Nilufar and Kofi want to measure how far a soft silicone encapsulant sags away from a crack under load. A camera will follow two dye marks set deep inside a clear joint: one that moves and one that stays put, so that camera drift can be subtracted. The same pair must serve for several adhesives, some as soft as the encapsulant. The camera needs 10 µm of relative movement, even at the lightest load, 2.5 kPa. They have a linear elastic calculation for incompressible layers, much thicker than the crack is long, with free outer faces and no strain along the line of sight.

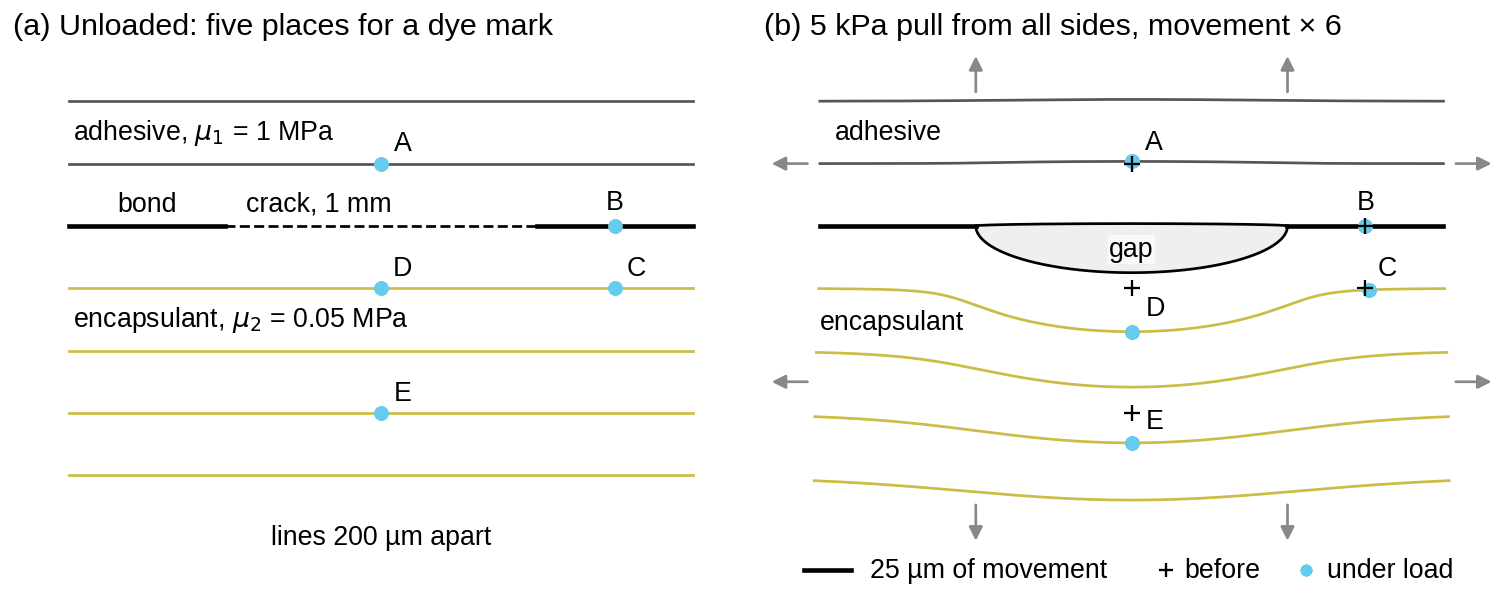

**Kofi:** The still mark is A. It sits in the adhesive, which is twenty times stiffer. B is glued to the soft side, and the soft side is being dragged about. Look at C, just below B: its dot has slid to the right of its cross.

**Nilufar:** I read it the other way round. B is still and A moves.

**Kofi:** By a hair, perhaps. B could be moving by a hair too.

**Nilufar:** Compare the crosses in (b). All movements are enlarged by the same factor. At B, the cross sits in the middle of the dot. At A, the dot has climbed above its cross, and the grey line through it has a slight hump.

**Kofi:** All right, A has moved and B hasn't, as far as the drawing can show. But is B's movement zero or just small? Everything is being pulled outward.

**Nilufar:** Zero, in this model. Without a crack, an equal pull from all sides wouldn't deform the joint at all: the material can't change volume, and it can't strain along our line of sight. Only a difference between the two in-plane pulls could stretch it. Now add the crack. Along the bond, it raises the sideways pull and the vertical pull by the same amount.

**Kofi:** So there is still no difference, and the bond doesn't stretch. Couldn't it tilt or bend?

**Nilufar:** Imagine the same crack in a block made only of encapsulant. The upper half mirrors the lower, so the line ahead of the crack stays level. The same is true of a block made only of adhesive. Each block leaves that line where it was, with the same stress across it, so you can join half of one to half of the other. The stiffnesses never have to match.

**Kofi:** Then B stays still with any of our adhesives. What would A do with the softest one?

**Nilufar:** Give both sides the same stiffness, and the picture above the bond becomes the mirror image of the picture below. A would rise as far as D sinks.

**Kofi:** And the distance between A and D would grow by twice the sag, although the encapsulant was doing exactly what it does now. I'd have blamed the encapsulant for a change of adhesive. B is the reference, then. For the moving mark, I'd rule out C, which hardly moves.

**Nilufar:** Even though it's closer to the crack than E is. C is about 320 µm from the nearest crack tip, $\sqrt{250^2+200^2}$, while E lies 600 µm below the crack. But E is under the middle of the opening, and C is off to the side, below the bond that holds still.

**Kofi:** So being under the crack counts for more than being near it, at least for these two. That leaves D and E. I'd like E, because dye that deep can't interfere with the bond.

**Nilufar:** Check it against the camera. The calculation is linear, so half the load gives half the movement. To have 10 µm at 2.5 kPa, we need 20 µm at the 5 kPa drawn here. That's four fifths of the black scale bar at the bottom of (b).

**Kofi:** So I lay that length between each cross and its dot, first at E, then at D. Only one of them is long enough.

**Nilufar:** Which one do we order?

**Kofi:** The upper one, with B as its partner. If we never went below 4 kPa, the requirement would be $10\times5/4=12.5$ µm on this drawing, half the bar. Then I could have my deeper mark.